# How a moving bitline hides part of the write margin

A write-margin test holds the wordline on and one bitline high, and lowers the other bitline until the cell flips. The bitline voltage at the flip is read as the write margin $W$. The static margin $W_0$ is the bitline voltage at which the stored state ceases to exist as an equilibrium. The six problems below find the difference between the two when the bitline moves at a finite rate. Cover each solution, answer the prediction first, then read on.

**Premises.** The bitline falls as a continuous linear ramp, $V_B=W_0-Rt$ with $R>0$, so $t=0$ is the moment at which the static limit is crossed. The cell is free of noise. The node that stores the 1 has voltage $v$ and a constant capacitance $C$. The opposite node follows $v$ without delay, so the net current into the first node is a smooth function $I(v,V_B)$.

## Problem 1. From cell currents to one equation

At the static limit the node sits at $v=v_c$, where $I=0$ and $\partial I/\partial v=0$. There let
$$g=\frac{\partial I}{\partial V_B}>0,\qquad \kappa=-\frac{\partial^2 I}{\partial v^2}>0 .$$
Find the equation of motion for $x=v_c-v$, the displacement towards the flipped state, to lowest order in the ramp and in $x$.

**Predict:** the term linear in $x$ is missing. Which property of the static limit removes it?

**Solution.** The condition $\partial I/\partial v=0$ removes it. The lowest terms of the Taylor expansion are
$$C\frac{dv}{dt}=g\,(V_B-W_0)-\frac{\kappa}{2}(v-v_c)^2 .$$
Insert $V_B-W_0=-Rt$ and $dv/dt=-dx/dt$, then divide by $-C$:
$$\boxed{\;\frac{dx}{dt}=rt+a x^2,\qquad r=\frac{gR}{C},\qquad a=\frac{\kappa}{2C}\;}$$

The combination $\mu=rt$ is the margin parameter: it is negative before the limit and positive after it. It has the unit V/s. Since $\mu=(g/C)(W_0-V_B)$, a shift in $\mu$ becomes a shift in bitline voltage on division by $g/C$.

## Problem 2. Stop the ramp and look

Hold $\mu$ fixed. Find the equilibria and their stability for $\mu<0$. For $\mu>0$, find the time that $x$ needs to run from $-\infty$ to $+\infty$.

**Predict:** just past the limit no equilibrium is left. Does the cell flip at once?

**Solution.** For $\mu<0$ the equilibria are $x_\pm=\pm\sqrt{-\mu/a}$. A small deviation from either one grows at the rate $2ax_\pm$. Hence $x_-$ is stable and $x_+$ is unstable. The stable one has $v>v_c$, and it is the stored 1.

The relaxation rate at $x_-$ is $2\sqrt{-a\mu}$, which goes to zero at the limit. The cell therefore responds ever more slowly as the limit comes near.

For $\mu>0$ the velocity is positive everywhere, and the passage takes
$$\int_{-\infty}^{\infty}\frac{dx}{\mu+ax^2}=\frac{\pi}{\sqrt{a\mu}} .$$
This time diverges as $\mu\to0^+$. The cell does not flip at once.

The result also gives a guess for the moving ramp. Set the elapsed time $t$ equal to the passage time at the bias reached by then, $t=\pi/\sqrt{art}$. This gives $t=\pi^{2/3}/(ar)^{1/3}$, with the prefactor 2.145. The guess treats a moving bias as a frozen one, so its prefactor has yet to be replaced by a derived one.

## Problem 3. Let the units find the exponents

Choose a time scale $T$ and a voltage scale $X$ such that $t=Ts$ and $x=Xy$ turn the equation of Problem 1 into one without parameters.

**Predict:** if the ramp becomes eight times faster, by what factor does the delay change? And the voltage error?

**Solution.** Substitution gives
$$\frac{X}{T}\frac{dy}{ds}=rT\,s+aX^2y^2 .$$
All three coefficients are equal if $X=rT^2$ and $aX^2=rT$. Eliminating $X$ gives $arT^3=1$, so
$$T=\frac{1}{(ar)^{1/3}},\qquad X=\frac{r^{1/3}}{a^{2/3}},\qquad \frac{dy}{ds}=s+y^2 .$$

If the scaled equation flips at a number $s_1$, the delay is $s_1T$. It varies as $R^{-1/3}$, because $r\propto R$. The voltage error is $R$ times the delay and varies as $R^{2/3}$. A ramp eight times faster halves the delay and multiplies the error by four.

The same scales show what happens to the terms dropped in Problem 1. After division by $X/T$, a cubic term $c\,x^3$ has the coefficient $c\,r^{1/3}/a^{5/3}$, and a mixed term $d\,\mu x$ has the coefficient $d\,r^{1/3}/a^{2/3}$. Both vanish as $r\to0$ at fixed $s$ and $y$.

## Problem 4. Turn the nonlinear equation into a linear one

Solve $dy/ds=s+y^2$ for a cell that was on its stable branch long before the limit, $y\to-\sqrt{-s}$ as $s\to-\infty$.

**Predict:** a linear second-order equation has two independent solutions. Which physical fact selects the combination?

**Solution.** Put $y=-u'/u$, where the prime means $d/ds$. Then
$$y'=-\frac{u''}{u}+\frac{u'^2}{u^2}=-\frac{u''}{u}+y^2 .$$
Comparison with $y'=s+y^2$ leaves
$$u''=-s\,u .$$
With $z=-s$ this is Airy's equation $d^2u/dz^2=zu$, so
$$u=c_1\,\mathrm{Ai}(-s)+c_2\,\mathrm{Bi}(-s).$$

The history of the cell selects the combination. Since $d/ds=-d/dz$, we have $y=(du/dz)/u$. For $z\to+\infty$ the two functions behave as
$$\frac{\mathrm{Ai}'(z)}{\mathrm{Ai}(z)}\to-\sqrt z,\qquad \frac{\mathrm{Bi}'(z)}{\mathrm{Bi}(z)}\to+\sqrt z .$$
The first is the stable branch and the second the unstable one. Because $\mathrm{Bi}$ grows and $\mathrm{Ai}$ decays, any $c_2\neq0$ would put the early cell on the unstable branch. Hence $c_2=0$, the constant $c_1$ cancels, and
$$\boxed{\;y(s)=\frac{\mathrm{Ai}'(-s)}{\mathrm{Ai}(-s)}\;}$$

At the static limit itself $y(0)=\mathrm{Ai}'(0)/\mathrm{Ai}(0)=$ −0.729. The negative sign says that the node is still on the stored side when its equilibrium disappears.

## Problem 5. Read off the flip

Take the divergence of $x$ as the flip. Find the delay, the shift of the margin parameter and the shift of the bitline voltage.

**Predict:** where can a ratio of two smooth functions diverge?

**Solution.** It can diverge where the denominator vanishes. $\mathrm{Ai}(z)$ is positive for $z\ge0$, so there is no divergence up to $s=0$. Let $s_1$ be the smallest positive root of $\mathrm{Ai}(-s)=0$. Numerically,

$s_1=$ 2.338.

As $s$ rises to $s_1$, the function $u=\mathrm{Ai}(-s)$ falls to zero from above, so $y=-u'/u\to+\infty$. This is the direction of the flipped state. Returning to the original variables gives
$$t_f=\frac{s_1}{(ar)^{1/3}},\qquad \mu_f=rt_f=\frac{s_1\,r^{2/3}}{a^{1/3}} .$$

The derived prefactor 2.338 takes the place of the guess 2.145 from Problem 2. The power of $ar$ is the same.

The moving cell first keeps close to the stable equilibria on the left half of the parabola, then passes above the top, where they end, and climbs towards the level $s_1=$ 2.338 only as $y$ grows. The scaled time $s$ is drawn upwards against the displacement $y$, for the solution of Problem 4 and for the equilibria $s=-y^2$ of a stopped ramp. The scaled equation has no parameters, so the same curves hold for every cell and ramp rate within the model.

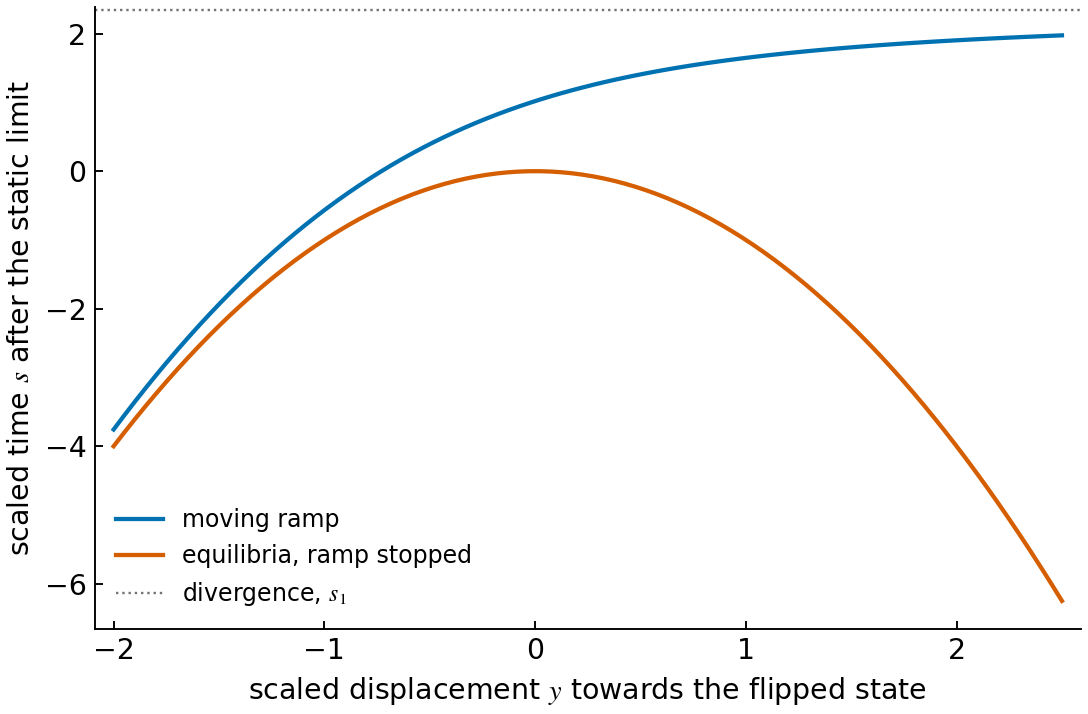

For the bitline, multiply $t_f$ by $R$ and insert $ar=\kappa gR/(2C^2)$:
$$\boxed{\;W_0-W=Rt_f=s_1\left(\frac{2C^2R^2}{\kappa g}\right)^{1/3}\;}$$

The bitline is falling, so a late flip is recorded at a lower voltage. The moving sweep underestimates the write margin.

## Problem 6. Apply it to a slow sweep in a parametric tester

A tester lowers the bitline at 1 V/s. The model cell has an assumed node capacitance $C=$ 1 fF, an assumed bitline transconductance $g=$ 20 µA/V and an assumed curvature $\kappa=$ 100 µA/V². A flip is registered when the node has moved by an assumed $x_F=$ 0.1 V past $v_c$, and the quadratic equation is assumed to hold up to there.

(a) How much does a finite $x_F$ change the delay?
(b) Find the margin error.
(c) Repeat (b) for a weak cell in which all currents are smaller by an assumed factor $\lambda=$ 1000 at the same voltages.
(d) Find the ramp rate at which the error reaches 1 mV.
(e) Remove the error by using two ramps.

**Predict:** does the weak cell show an error larger by $\lambda$, or by less?

**Solution.**

**(a) The flip threshold.** Because $y(0)<0$, the level $x_F>0$ is reached after $t=0$. From then on $dx/dt>ax^2$, or $d(-1/x)/dt>a$. Integration from $x_F$ to the divergence shows that the remaining time is less than $1/(ax_F)$. The registered delay $t_F$ therefore obeys
$$t_f-\frac{1}{ax_F}<t_F<t_f .$$

A check in scaled variables: $y=5$ is reached at $s=$ 2.144, which is 0.194 before the divergence. The bound allows at most 1/5.

In bitline voltage the correction is less than $R/(ax_F)$.

**(b) The error.** The two coefficients of the model are $a=$ 5.00 × 10¹⁰ V⁻¹ s⁻¹ and $r=$ 2.00 × 10¹⁰ V/s². The delay is

$t_f=$ 0.234 µs,

and the margin is read too low by

$W_0-W=$ 0.234 µV.

The threshold correction is below 0.200 nV, which is less than a hundredth of this error.

**(c) The weak cell.** Dividing $I$ by $\lambda$ leaves the condition $I=0$ unchanged, so $W_0$ stays the same. Both $g$ and $\kappa$ fall by $\lambda$, and $C$ is unchanged. The boxed result then grows by $\lambda^{2/3}$, which is less than $\lambda$:

| Model cell | Error at 1 V/s (µV) | Bound on threshold correction (µV) |
|---|---|---|
| full currents | 0.234 | 2.00 × 10⁻⁴ |
| currents divided by 1000 | 23.4 | 0.200 |

**(d) The permitted ramp.** Solve the boxed result for $R$ at a given error $\delta$:
$$R_\delta=\left(\frac{\delta}{s_1}\right)^{3/2}\sqrt{\frac{\kappa g}{2C^2}} .$$
For $\delta=$ 1 mV this gives 2.80 × 10⁵ V/s for the cell with full currents and 280 V/s for the weak cell. The permitted rate falls by the full factor $\lambda$, since $\sqrt{\kappa g}$ does. These rates use the divergence as the flip.

**(e) Two ramps.** Take the divergence of $x$ as the flip at both rates, and let the error at rate $R$ be $\delta$. At rate $8R$ it is then $4\delta$, by the scaling of Problem 3. The two readings are
$$W(R)=W_0-\delta,\qquad W(8R)=W_0-4\delta .$$
Their difference is $3\delta$, so
$$\boxed{\;W_0=W(R)+\frac{W(R)-W(8R)}{3}\;}$$

Neither $C$, $g$ nor $\kappa$ has to be known. For the weak cell at 1 V/s and at eight times that rate, these readings differ by 70.1 µV. One third of this difference, 23.4 µV, is added to the slower reading to recover the static write margin.